Appendix: Optimum batch size of a furnace

1. Model, conventions and result

A low-pressure silicon nitride furnace with one tube receives lots at the mean rate r. The mean gap between successive lots is 1/r at every position within a batch. Lots are collected until k of them are present. They then form a batch, which joins a first-come, first-served queue in front of the tube. One batch occupies the tube for the mean time t, which covers everything from loading to unloading and does not depend on k.

Batches arrive at the rate r/k, so the utilisation of the tube is

u = r t / k.   (1)

A steady state is assumed, with u < 1 and hence k > r t. The product r t is the mean number of lots that arrive during one process time.

The squared variation of a random time is its variance divided by the square of its mean. Let ca² be the squared variation of the gaps between batch arrivals and cs² that of the process time. Both are held fixed as k changes, and their sum is

S = ca² + cs², with S > 0.

The mean time from the completion of a batch to the start of its process is taken from Kingman's formula,

Q = (S/2) · u/(1 − u) · t.   (2)

The quantity to be minimised is the mean waiting time W of a lot: the time B spent while its batch forms, plus Q. The process time t adds the same constant for every k, so the batch size that minimises W also minimises the total time W + t.

The result is

k* = r t (1 + √S),   u* = 1/(1 + √S).   (3)

Here k is treated as a real number, and k* ≥ 1 is required. Section 4 restores whole lots.

2. First derivation: waiting time of a lot and its derivative

Step 1, the forming time. Number the lots of a batch j = 1, 2, …, k in order of arrival. Lot j waits for the k − j lots that follow it, which takes the mean time (k − j)/r. The average over the k lots is

B = (1/k) Σ (k − j)/r, summed over j from 1 to k.

The sum of k − j over this range is k(k − 1)/2. Therefore

B = (k − 1)/(2r).   (4)

Step 2, the queue time as a function of k. From (1),

u/(1 − u) = (r t/k)/(1 − r t/k) = r t/(k − r t).

Inserting this in (2) gives

Q = S r t² / [2(k − r t)].   (5)

Step 3, the sum. The mean waiting time of a lot is

W(k) = (k − 1)/(2r) + S r t² / [2(k − r t)].   (6)

The first term rises with k, because a larger batch takes longer to collect. The second falls with k, because a larger batch lowers the utilisation.

Step 4, the stationary point. Expression (6) is continued to real k > r t and differentiated:

dW/dk = 1/(2r) − S r t² / [2(k − r t)²].   (7)

Setting this to zero gives

(k − r t)² = S r² t².

Since k > r t, the positive root applies:

k − r t = r t √S, and so k* = r t (1 + √S).

Equation (1) then gives u* = r t/k* = 1/(1 + √S).

Step 5, the type of the stationary point. The second derivative is

d²W/dk² = S r t² / (k − r t)³,   (8)

which is positive for every k > r t. Thus W is strictly convex on the whole stable range, and k* is its single minimum there. If k* is below 1, convexity makes W increase for all k ≥ 1, and the best admissible batch is a single lot, provided that r t < 1. This proviso is then met, because r t < k* < 1.

Step 6, the least waiting time. At k* the two parts are

B* = t(1 + √S)/2 − 1/(2r),   Q* = t √S/2.

Their sum is

W* = t(1/2 + √S) − 1/(2r).   (9)

Equation (7) also states the balance at the optimum. A small increase of k lengthens the forming time at the rate 1/(2r) per lot and shortens the queue time at the same rate.

3. Second derivation: number of waiting lots and a completed square

This route counts lots in front of the tube instead of following one lot, and it finds the minimum without a derivative.

Step 1, lots in the unfinished batch. The number of lots in the unfinished batch runs through 0, 1, …, k − 1 and returns to 0 when the last lot arrives. Each of these k values lasts for one gap between lots, with the mean 1/r. All values therefore occupy equal fractions of the time in the long run. The time average is

(0 + 1 + … + (k − 1))/k = (k − 1)/2.   (10)

Step 2, lots in finished batches that wait. Little's law states that the mean number of waiting batches is the batch rate times their mean waiting time. With the batch rate r/k = u/t and Kingman's formula (2), this number is

(u/t) · (S/2) · u t/(1 − u) = (S/2) · u²/(1 − u).

Each batch holds k lots. Since k u = r t, the mean number of lots in waiting batches is

k · (S/2) · u²/(1 − u) = (S/2) · r t · u/(1 − u).   (11)

Step 3, a variable for the spare capacity. Define the ratio of idle to busy time of the tube,

y = (1 − u)/u, with y > 0.

Then 1/u = 1 + y, and (1) gives k = r t (1 + y). The sum of (10) and (11), the mean number L of waiting lots, becomes

L = [r t (1 + y) − 1]/2 + S r t/(2y)
  = (r t − 1)/2 + (r t/2)(y + S/y).   (12)

Step 4, the square. For y > 0,

y + S/y = 2√S + (y − √S)²/y,

as expansion of the square confirms. Hence

L = r t (1/2 + √S) − 1/2 + r t (y − √S)²/(2y).   (13)

The last term is never negative, and it vanishes when y = √S and for no other y. This is the minimum over all y > 0, that is, over the whole stable range of k. It follows that

u* = 1/(1 + y) = 1/(1 + √S),   k* = r t (1 + y) = r t (1 + √S),

in agreement with (3).

Step 5, return to the waiting time. Little's law for lots gives W = L/r. Because r is fixed, the same k minimises L and W. Division of (13) by r gives

W = W* + t (y − √S)²/(2y),   (14)

with the W* of equation (9). The two routes thus agree in the least waiting time as well as in the batch size.

4. Whole lots and a limited tube

For integer k > r t, equation (6) gives the change of the waiting time when one lot is added to the batch:

W(k + 1) − W(k) = (1/(2r)) · {1 − S r² t² / [(k − r t)(k + 1 − r t)]}.   (15)

The product in the square brackets grows with k. The change is therefore negative up to some k and positive beyond it, apart from a possible zero between. The smallest integer k > r t that satisfies

(k − r t)(k + 1 − r t) ≥ S r² t²

is a best batch size. With z = k − r t the condition reads z² + z − S r² t² ≥ 0. Its solution for positive z is z ≥ −1/2 + √(1/4 + S r² t²). Hence

k_int = ⌈ r t − 1/2 + √(1/4 + S r² t²) ⌉,   (16)

where ⌈x⌉ is the smallest integer not below x. In the case of equality in the condition, k_int and k_int + 1 give the same waiting time.

The square root in (16) is larger than r t √S and smaller than r t √S + 1/2. The number inside the ceiling therefore lies between k* − 1/2 and k*. It follows that k_int is k* itself if k* is an integer, and otherwise one of the two integers that enclose k*. Equation (16) also covers k* < 1, because it then returns 1.

If the tube holds at most K lots, with K > r t, and k_int exceeds K, the convexity of W makes K the best admissible batch size.

5. A numerical case

Consider a model nitride furnace with a process time of 4.0 h and a mean gap of 1.25 h between lots. The tube holds at most 8 lots. The squared variations are assumed to be ca² = 0.4 and cs² = 0.2. The numbers below are results of this model.

The load is r t = 3.20 lots per process time, and S = 0.600. Equation (3) gives k* = 5.68 and u* = 0.564. Equation (9) gives W* = 4.47 h.

For whole lots, equations (1), (4), (5) and (6) yield:

k = 4: u = 0.800, B = 1.875 h, Q = 4.800 h, W = 6.675 h
k = 5: u = 0.640, B = 2.500 h, Q = 2.133 h, W = 4.633 h
k = 6: u = 0.533, B = 3.125 h, Q = 1.371 h, W = 4.496 h
k = 7: u = 0.457, B = 3.750 h, Q = 1.011 h, W = 4.761 h
k = 8: u = 0.400, B = 4.375 h, Q = 0.800 h, W = 5.175 h

Equation (16) gives k_int = 6, which is the row with the smallest W. This batch size fits into the tube. Its utilisation is 0.533, and its waiting time exceeds W* by 1.4 min.

Step 3 of the first derivation, the sum W = B + Q, is plotted here against the batch size k for the model furnace, with t = 4.0 h, 1/r = 1.25 h and S = 0.600 held fixed. The rising forming time B and the falling queue time Q add up to a curve with a single minimum at k* = 5.68. The waiting time climbs steeply towards small batches and only slowly towards large ones, and among whole lots it is lowest at k = 6.

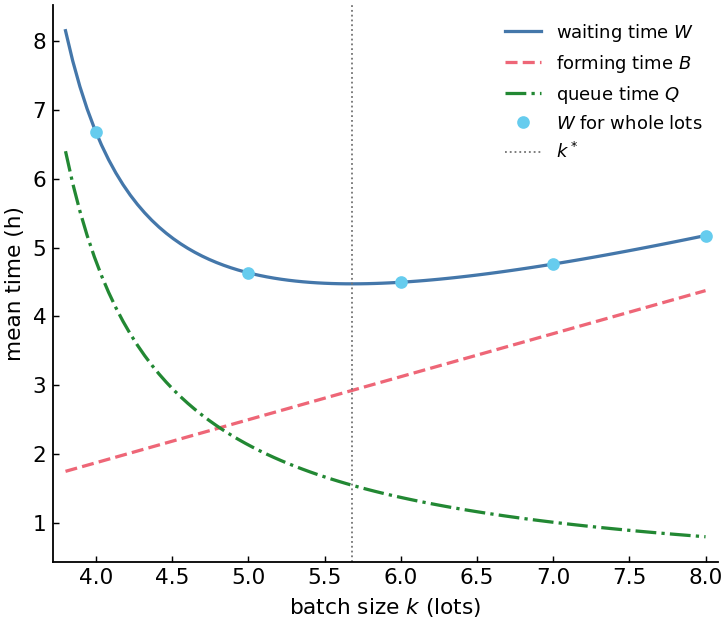

6. Consequences of the completed square

Pairs of equal waiting time. The sum y + S/y keeps its value when y is replaced by S/y. Since y = (k − r t)/(r t), two batch sizes k₁ and k₂ give the same waiting time when

(k₁ − r t)(k₂ − r t) = S r² t².   (17)

One of them lies below k* and the other above it, unless both equal k*. For the model furnace, the partner of k₁ = 5 is k₂ = 6.61. The integer 6 lies between the two, and by convexity it gives a shorter wait than 5.

Error in the variations. Suppose that the batch size is set with f² S in place of the true S, where f > 0. Then y = f √S, and equation (14) gives the excess waiting time

W − W* = t √S (f − 1)²/(2f).   (18)

This expression is unchanged when f is replaced by 1/f. Overestimating S by some factor costs as much waiting time as underestimating it by the same factor, as long as k is free to take the value so obtained. For the model furnace, a factor of 2 in S in either direction costs 0.188 h.

Change of the lot rate. At fixed t and S, k* is proportional to r, while u* does not contain r. The optimum therefore responds to a changed lot rate through the batch size and keeps the utilisation.

7. What each route assumes

Both routes share the model of Section 1:
– one tube, a steady state and batches served in order of arrival;
– a batch starts its wait for the tube when its k-th lot arrives;
– the mean process time t is independent of k;
– Kingman's formula (2) is the law for the mean queue time;
– ca² and cs² are independent of k, and their sum is positive.

Neither route needs the full distribution of the gaps between lots for the forming term. The mean gap 1/r suffices.

The first route averages over the lots of a batch. It also requires that W be continued to real k, so that it can be differentiated. Convexity then turns the stationary point into the minimum over the whole stable range.

The second route averages over time. It requires Little's law, and hence finite long-run averages of the arrival rate, the waiting time and the number of waiting lots. It replaces differentiation by an algebraic identity for y > 0, which shows the minimum and the cost of missing it together. The two routes are independent in their averages and in their way of finding the minimum. They are not independent tests of Kingman's formula, which both use.

The condition of a fixed ca² can be made explicit by a case that violates it. Let the gaps between lots be independent, with the common squared variation c₀² > 0. The gap between batches is then a sum of k such gaps. Its variance is k c₀²/r² and its mean is k/r, so ca² = c₀²/k. With this ca² in (6), the derivative becomes

dW/dk = 1/(2r) − (c₀²/k + cs²) r t² / [2(k − r t)²] − c₀² r t² / [2k²(k − r t)].   (19)

The last term is absent from (7). At a batch size that satisfies k = r t [1 + √(c₀²/k + cs²)], the first two terms cancel and the last one leaves a negative slope. The waiting time is again convex in k, because 1/k and 1/(k − r t) are positive, decreasing and convex, and so is their product. The minimum of this other model therefore lies at a larger batch size than the one obtained by inserting ca² = c₀²/k in (3). Equation (3) holds for squared variations that stay fixed while k is varied.